Dear colleague,

The first-order tensor light shift of the states $F=3$, $m=\pm2$ vanishes whatever the polarizability of the level, because one Clebsch–Gordan coefficient is zero although none of the three selection rules of the 3j symbol listed in Section 4 forces it to be. I derive that coefficient below and find all its zeros. I then apply the result to a model of your light shift, including the remainder that appears when the polarization is tilted away from the magnetic field.

## 1. Premises and conventions

I measure angular momenta in units of $\hbar$. With $J_\pm=J_x\pm iJ_y$, the commutation relations are

$$[J_z,J_\pm]=\pm J_\pm,\qquad [J_+,J_-]=2J_z .$$

A multiplet has $j=0,\tfrac12,1,\dots$ and states $|jm\rangle$ with $m=-j,-j+1,\dots,j$. I abbreviate the eigenvalue of $\mathbf J^2$ as $K=j(j+1)$. The phases are those of Condon and Shortley:

$$J_\pm|jm\rangle=\sqrt{K-m(m\pm1)}\;|j,m\pm1\rangle . \tag{1}$$

The Clebsch–Gordan coefficients $\langle j_1m_1\,j_2m_2|JM\rangle$ are real, and those with $m_1=j_1$ and $M=J$ are positive. The coefficient we want is

$$C_{jm}=\langle j\,m\;2\,0|j\,m\rangle .$$

The triangle rule for coupling $j$ and $2$ to a resultant $j$ reads $|j-2|\le j\le j+2$, which is equivalent to $j\ge1$. For $j=0$ and $j=\tfrac12$ the coupled state does not exist, and the coefficient is zero by definition. Unless I say otherwise, $j\ge1$.

A spherical tensor of rank two is a set of five operators $T_q$, $q=-2,\dots,2$, that obey

$$[J_z,T_q]=qT_q,\qquad [J_\pm,T_q]=\sqrt{6-q(q\pm1)}\;T_{q\pm1}. \tag{2}$$

For any such set, the Wigner–Eckart theorem gives the matrix elements within one multiplet as

$$\langle jm'|T_q|jm\rangle=R_j\,\langle j\,m\;2\,q|j\,m'\rangle , \tag{3}$$

where $R_j$ depends on the tensor and the multiplet but not on $m$, $m'$ or $q$. One tensor with known matrix elements and $R_j\ne0$ therefore determines $C_{jm}$.

## 2. A rank-two tensor built from the angular momentum

Take $T_2=J_+^2$. It commutes with $J_+$ and satisfies $[J_z,T_2]=2T_2$, as (2) demands of the top component. The lowering relation then defines the others. From $[J_-,J_+]=-2J_z$ we get

$$2T_1=[J_-,J_+^2]=-2(J_zJ_++J_+J_z).$$

For the next step I use $[J_-,J_z]=J_-$ and $J_+J_-+J_-J_+=2(\mathbf J^2-J_z^2)$:

$$\sqrt6\,T_0=[J_-,T_1]=4J_z^2-(J_+J_-+J_-J_+)=6J_z^2-2\mathbf J^2 .$$

Since $\mathbf J^2$ commutes with $J_-$, two more steps give $[J_-,T_0]=\sqrt6\,(J_zJ_-+J_-J_z)$ and $[J_-,J_zJ_-+J_-J_z]=2J_-^2$. The last operator commutes with $J_-$, so the ladder ends there. The five components are

$$T_{\pm2}=J_\pm^2,\qquad T_{\pm1}=\mp(J_zJ_\pm+J_\pm J_z),\qquad T_0=\sqrt{\tfrac23}\,(3J_z^2-\mathbf J^2). \tag{4}$$

Each $T_q$ changes $m$ by $q$, which is the first relation in (2). The components satisfy $T_q^\dagger=(-1)^qT_{-q}$, so the adjoints of the lowering relations are the raising relations. Thus (4) is a spherical tensor of rank two. Its component $T_0$ is diagonal, and (3) becomes

$$R_j\,C_{jm}=\sqrt{\tfrac23}\,(3m^2-K). \tag{5}$$

## 3. Normalization and sign

To find $R_j$, define $N_q=\operatorname{Tr}(T_q^\dagger T_q)$, with the trace taken over the multiplet. The cyclic property of the trace and $J_-^\dagger=J_+$ give

$$\operatorname{Tr}\big(T_{q+1}^\dagger[J_+,T_q]\big)=\operatorname{Tr}\big([J_-,T_{q+1}]^\dagger\,T_q\big).$$

By (2), the left side is $\sqrt{6-q(q+1)}\,N_{q+1}$ and the right side is $\sqrt{6-q(q+1)}\,N_q$. The root is nonzero for $q=-2,\dots,1$, so all five $N_q$ are equal.

Their sum follows from (3). For each $m'$ the coupled state is normalized, which means that the squares of $\langle j\,m\;2\,q|j\,m'\rangle$, summed over $m$ and $q$, add up to one. There are $2j+1$ values of $m'$, and hence

$$5N_0=\sum_qN_q=(2j+1)\,|R_j|^2 . \tag{6}$$

We can also compute $N_0$ directly from (4), using the power sums

$$\sum_{m=-j}^{j}m^2=\frac{(2j+1)K}{3},\qquad \sum_{m=-j}^{j}m^4=\frac{(2j+1)K(3j^2+3j-1)}{15}.$$

Both hold for $j=0$ and $j=\tfrac12$ by substitution. Raising $j$ by one increases the right sides by $2(j+1)^2$ and $2(j+1)^4$, which are the contributions of the two new terms $m=\pm(j+1)$. By induction they hold for all integer and half-integer $j$. Expanding the square, we obtain

$$\sum_m(3m^2-K)^2=(2j+1)K\left[\frac{3(3j^2+3j-1)}{5}-K\right]=\frac{(2j+1)K(2j-1)(2j+3)}{5}.$$

The trace $N_0$ is two thirds of this sum, so (6) gives $|R_j|^2=\tfrac23(2j-1)\,j\,(j+1)(2j+3)$, which is positive for $j\ge1$.

The phase follows from (5) at $m=j$. There $3j^2-K=j(2j-1)$ is positive, and $C_{jj}$ is positive by our convention. Therefore $R_j$ is real and positive, and

$$\boxed{\;\langle j\,m\;2\,0|j\,m\rangle=\frac{3m^2-j(j+1)}{\sqrt{(2j-1)\,j\,(j+1)(2j+3)}}\;,\qquad j\ge1.\;} \tag{7}$$

## 4. Three selection rules of the 3j symbol do not force a zero

I define the 3j symbol by

$$\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}=\frac{(-1)^{j_1-j_2-m_3}}{\sqrt{2j_3+1}}\,\langle j_1m_1\,j_2m_2|j_3,-m_3\rangle ,$$

so that our coefficient has the same zeros as

$$\begin{pmatrix}j&2&j\\m&0&-m\end{pmatrix}=\frac{(-1)^{j+m}}{\sqrt{2j+1}}\,C_{jm}. \tag{8}$$

A 3j symbol is unchanged by an even permutation of its columns. It is multiplied by $(-1)^{j_1+j_2+j_3}$ under an odd permutation, and also under reversal of all three projections. I call a zero *trivial* if one of three selection rules forces it:

1. The projections do not add up to zero.
2. The three angular momenta violate the triangle rule.
3. A combination of the symmetries just listed returns the same array with the factor $-1$.

The first rule does not act on (8), since $m+0-m=0$. The second does not act for $j\ge1$.

For the third, the factor in question is $(-1)^{2j+2}$. For integer $j$ it equals $+1$, and nothing is forced. For half-integer $j$ the column containing the $2$ must stay in the middle if the array is to be reproduced, and $m$ cannot be zero. Exchanging the outer columns then changes the array, and so does reversing the projections. Doing both restores it, but with the factor $(-1)^2=+1$.

Every zero of (7) with $j\ge1$ is therefore non-trivial in this sense.

## 5. Reduction to a Pell equation

The denominator of (7) is finite and positive, so the coefficient vanishes if and only if $3m^2=j(j+1)$. Multiply this condition by four and use $4j(j+1)=(2j+1)^2-1$. With the integers

$$x=2j+1,\qquad y=2|m| ,$$

it becomes the Pell equation

$$x^2-3y^2=1 . \tag{9}$$

Conversely, take any integer solution of (9) with $x\ge3$ and $y\ge0$, and put $j=(x-1)/2$ and $|m|=y/2$. For this pair to label a state, $j-|m|$ must be a non-negative integer.

A square has the parity of its root, so (9) taken modulo two says that $x+y$ is odd. Then $x-1-y$ is even, and $j-|m|$ is an integer. Moreover, $m^2=j(j+1)/3<j^2$ for $j\ge1$, so $|m|<j$. Each such solution thus labels a pair of states $\pm m$ of a multiplet, and the non-trivial zeros correspond one to one, up to the sign of $m$, to the solutions of (9) with $x\ge3$ and $y\ge0$.

## 6. All solutions

Consider the integer map

$$(x,y)\;\longmapsto\;(2x+3y,\;x+2y). \tag{10}$$

It takes solutions into solutions, because

$$(2x+3y)^2-3(x+2y)^2=x^2-3y^2 .$$

Starting from $(x_0,y_0)=(1,0)$, it generates a sequence $(x_n,y_n)$ in which both entries increase strictly. There are therefore infinitely many solutions.

To show that the sequence misses none, take any solution with $x\ge1$ and $y\ge1$ and apply the inverse of (10):

$$x'=2x-3y,\qquad y'=2y-x .$$

This is again an integer solution of (9). From $x^2=3y^2+1$ and $y\ge1$ we have $3y^2<x^2\le4y^2$, that is,

$$\sqrt3\,y<x\le2y .$$

The upper bound gives $y'\ge0$. The lower bound gives $y'<(2-\sqrt3)y<y$ and $x'>(2\sqrt3-3)y>0$. So the new solution has positive $x'$ and a smaller, non-negative $y'$.

A strictly decreasing sequence of non-negative integers is finite. Repeating the step must therefore bring us to a solution with $y=0$, whose positive $x$ equals $1$. Reversing the steps shows that the solution we started from belongs to the sequence generated from $(1,0)$.

The map (10) multiplies $x+\sqrt3\,y$ by $2+\sqrt3$ and $x-\sqrt3\,y$ by $2-\sqrt3$. Hence $x_n\pm\sqrt3\,y_n=(2\pm\sqrt3)^n$, and solving for the quantum numbers gives

$$\boxed{\;j_n=\frac{(2+\sqrt3)^n+(2-\sqrt3)^n-2}{4},\qquad |m_n|=\frac{(2+\sqrt3)^n-(2-\sqrt3)^n}{4\sqrt3}.\;} \tag{11}$$

The members $n=0$ and $n=1$ are $(j,|m|)=(0,0)$ and $(\tfrac12,\tfrac12)$. They violate the triangle rule and lie outside the range of (7), whose denominator vanishes there. The complete list of non-trivial zeros is (11) with $n\ge2$, and it begins as follows.

| $n$ | $x_n$ | $y_n$ | $j_n$ | $\lvert m_n\rvert$ |
|---|---|---|---|---|
| 2 | 7 | 4 | 3 | 2 |
| 3 | 26 | 15 | 12.5 | 7.5 |
| 4 | 97 | 56 | 48 | 28 |
| 5 | 362 | 209 | 180.5 | 104.5 |
| 6 | 1351 | 780 | 675 | 390 |

Modulo two, the map (10) exchanges $x$ and $y$, so integer and half-integer $j$ alternate along the list. In the range $1\le j<\tfrac{25}{2}$ there is a single zero up to the sign of $m$, namely $j=3$, $m=\pm2$.

At any of these zeros, every rank-two tensor has zero expectation value. Its $q=0$ component has none by (3) and (7), and the other components change $m$. Nor can the tensor connect $m$ with $-m$, because these differ by at least four. Its expectation value therefore vanishes in any superposition of the two states as well.

## 7. The light-shift operator

I now identify $\mathbf J$ with the total angular momentum $\mathbf F$ of an atom, nuclear spin included, so that $K=F(F+1)$. The model has three premises.

1. The field-free atom is rotationally invariant, and its levels have definite parity. The level of interest is a single multiplet with $F\ge1$ and energy $W$.
2. The light is a classical, linearly polarized field $\mathcal E\,\mathbf e\cos\omega t$, with a real unit vector $\mathbf e$ and intensity $\mathcal I=\tfrac12\varepsilon_0c\,\mathcal E^2$. It couples to the electric dipole moment $\mathbf d$, and I keep this coupling to second order. The photon energy and the detunings from all other levels are taken large compared with the dipole couplings and with the splittings inside the level.
3. A static magnetic field along $z$ adds $h\nu_ZF_z$ within the level. Its effect on the energy denominators and its mixing of different levels are left out.

By parity, $\mathbf d$ has no matrix elements inside the level. Second-order perturbation theory then gives the cycle-averaged operator

$$H_L=-\frac{\mathcal E^2}{4}\sum_{a,b}e_ae_b\,A_{ab},\qquad A_{ab}=\Pi\,d_a\,G\,d_b\,\Pi ,$$

$$G=\sum_k\Pi_k\left[\frac1{W_k-W-\hbar\omega}+\frac1{W_k-W+\hbar\omega}\right].$$

Here $a$ and $b$ label Cartesian components, $\Pi$ projects on our level, and $\Pi_k$ projects on another level, of energy $W_k$.

Each projector covers a complete multiplet and so commutes with rotations. It follows that $G$ is a scalar and that $A_{ab}$ transforms like a product of two vectors. Such a product splits into a trace, an antisymmetric part and a symmetric traceless part, of ranks zero, one and two.

The trace is a multiple of the identity within the level. The antisymmetric part drops out against the symmetric product $e_ae_b$. By (3), the rank-two part is proportional to the tensor (4), whose Cartesian form is a multiple of $\tfrac12(F_aF_b+F_bF_a)-\tfrac13K\delta_{ab}$. Contracting with $e_ae_b$ leaves

$$H_L=-\frac{\mathcal E^2}{4}\left[\alpha_s+\alpha_t\,\frac{3(\mathbf e\cdot\mathbf F)^2-K}{F(2F-1)}\right]. \tag{12}$$

This equation defines the scalar and tensor polarizabilities $\alpha_s$ and $\alpha_t$ at the frequency $\omega$. They are normalized so that the bracket equals $\alpha_s+\alpha_t$ for $m=\pm F$ when $\mathbf e$ lies along $z$.

Adding the magnetic term and dividing by $h$, we have the model Hamiltonian

$$\frac Hh=\nu_s+\nu_ZF_z+\kappa V,\qquad V=3(\mathbf e\cdot\mathbf F)^2-K, \tag{13}$$

$$\nu_s=-\frac{\alpha_s\,\mathcal I}{2\varepsilon_0ch},\qquad \kappa=-\frac{\alpha_t\,\mathcal I}{2\varepsilon_0ch\,F(2F-1)} .$$

By the tensor shift $\delta\nu_m$ I mean the eigenvalue of (13) that continues from the state $m$, less $\nu_s+m\nu_Z$.

For $\mathbf e$ along $z$, the operator (13) is diagonal in $m$, and

$$\delta\nu_m=\kappa\,(3m^2-K)=\kappa\sqrt{(2F-1)\,F\,(F+1)(2F+3)}\;C_{Fm}. \tag{14}$$

For $F=3$ and $m=\pm2$ this is zero at any value of $\kappa$. The optical frequency, the dipole matrix elements and the way nuclear and electronic angular momenta combine to give $F$ enter the light shift through $\alpha_s$ and $\alpha_t$, so they cannot move the zero. The conclusion thus holds for any level of your $^{85}$Rb or $^{133}$Cs that has $F=3$ and meets the three premises. The two states keep the scalar shift $\nu_s$.

## 8. Tilted polarization

Let $\mathbf e=(\sin\theta,0,\cos\theta)$, so that $\mathbf e\cdot\mathbf F=F_z\cos\theta+\tfrac12(F_++F_-)\sin\theta$. Squaring and collecting terms with (4) gives

$$V=P_2(\cos\theta)\,(3F_z^2-K)+\tfrac32\sin\theta\cos\theta\,(T_{-1}-T_1)+\tfrac34\sin^2\theta\,(T_2+T_{-2}), \tag{15}$$

where $P_2(u)=(3u^2-1)/2$. I now add the premise that the matrix elements of $\kappa V$ are small compared with $|\nu_Z|$, and apply non-degenerate perturbation theory. The first term of (15) is its diagonal part, so

$$\delta\nu_m^{(1)}=\kappa\,P_2(\cos\theta)\,(3m^2-K). \tag{16}$$

In first order the zero at $F=3$, $m=\pm2$ holds for every angle.

The off-diagonal terms contribute in second order:

$$\delta\nu_m^{(2)}=\frac{\kappa^2}{\nu_Z}\sum_{m'\ne m}\frac{|V_{m'm}|^2}{m-m'} .$$

For $F=3$, the state $m=2$ is coupled to $m'=3$, $1$ and $0$. Equations (1), (4) and (15) give

$$V_{32}=\tfrac{15}{2}\sqrt6\,\sin\theta\cos\theta,\qquad V_{12}=\tfrac92\sqrt{10}\,\sin\theta\cos\theta,\qquad V_{02}=\tfrac32\sqrt{30}\,\sin^2\theta ,$$

with denominators $-1$, $1$ and $2$ respectively. The first two contributions add up to $-135\sin^2\theta\cos^2\theta$, and the third is $\tfrac{135}{4}\sin^4\theta$. For $m=-2$ the squared matrix elements are the same and the denominators change sign. Therefore

$$\delta\nu_{\pm2}^{(2)}=\pm\frac{135}{4}\,\frac{\kappa^2}{\nu_Z}\,\sin^2\theta\,\big(\sin^2\theta-4\cos^2\theta\big). \tag{17}$$

This remainder is quadratic in the intensity and inversely proportional to the Zeeman splitting. It vanishes for $\theta=0$ and for $\tan\theta=\pm2$. Since it is odd in $m$, it cancels if you average the shifts of the two states.

## 9. A numerical illustration

Take an $F=3$ level of a model alkali atom, with assumed polarizabilities $\alpha_s=$ 500 and $\alpha_t=$ 100 in units of $4\pi\varepsilon_0a_0^3$, where $a_0$ is the Bohr radius. Assume also a Zeeman splitting $\nu_Z=$ 1 MHz. The frequencies that follow belong to this model and are not data for either isotope.

At an intensity of 10000 W/cm², equation (13) gives $\nu_s=$ −234 kHz and $\kappa=$ −3.12 kHz. With $K=12$, the factor $3m^2-K$ takes the values $-12$, $-9$, $0$ and $15$ for $|m|=0,1,2,3$.

The table lists the coefficient (7) and the tensor shifts in kHz. The aligned column is (14). The last two columns are for a tilt of 30°, first from (16) and then from numerical diagonalization of the $7\times7$ matrix (13).

| $m$ | $C_{3m}$ | Aligned | Tilted, first order | Tilted, diagonalized |
|---|---|---|---|---|
| $3$ | 0.645 | -46.87 | -29.29 | -28.65 |
| $2$ | 0 | 0 | 0 | -0.23 |
| $1$ | −0.387 | 28.12 | 17.58 | 17.26 |
| $0$ | −0.516 | 37.50 | 23.44 | 23.43 |
| $-1$ | −0.387 | 28.12 | 17.58 | 17.88 |
| $-2$ | 0 | 0 | 0 | 0.22 |
| $-3$ | 0.645 | -46.87 | -29.29 | -29.91 |

For the tilted beam, (17) predicts −227 Hz for $m=2$ and the opposite value for $m=-2$. The diagonalization gives −234 Hz and 219 Hz, each within 5 percent of that prediction. Their mean, which is of third and higher order in $\kappa$, is −7.9 Hz. Both remainders are smaller than 2 percent of the tensor shift of any of the other five states. If you align the polarization with the magnetic field, the remainders disappear, and the light shift of the model's $m=\pm2$ states is the scalar value of −234 kHz.

The tilt angle $\theta$ sets the size and sign of the remainders, which I plot at the same intensity of 10000 W/cm² and with $\nu_Z=$ 1 MHz. The shifts $\delta\nu_{+2}$ and $-\delta\nu_{-2}$ from the diagonalization both stay close to the second-order result (17) for $m=2$, and the gap between them is of third and higher order in $\kappa$. They vanish for aligned polarization, change sign near $\tan\theta=2$, and are largest when the polarization is perpendicular to the magnetic field.

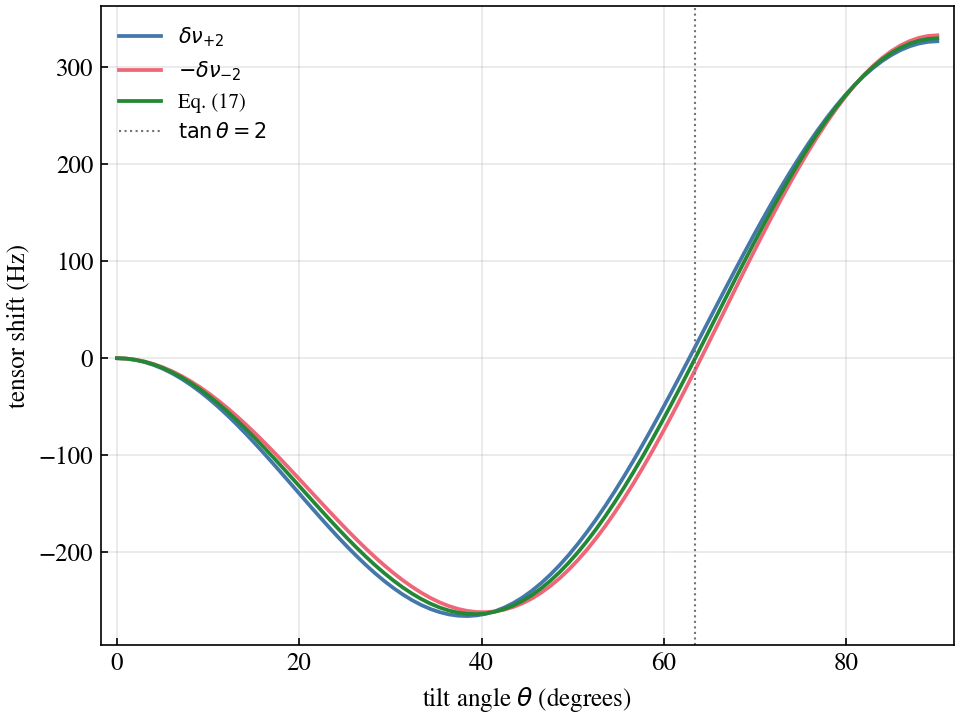

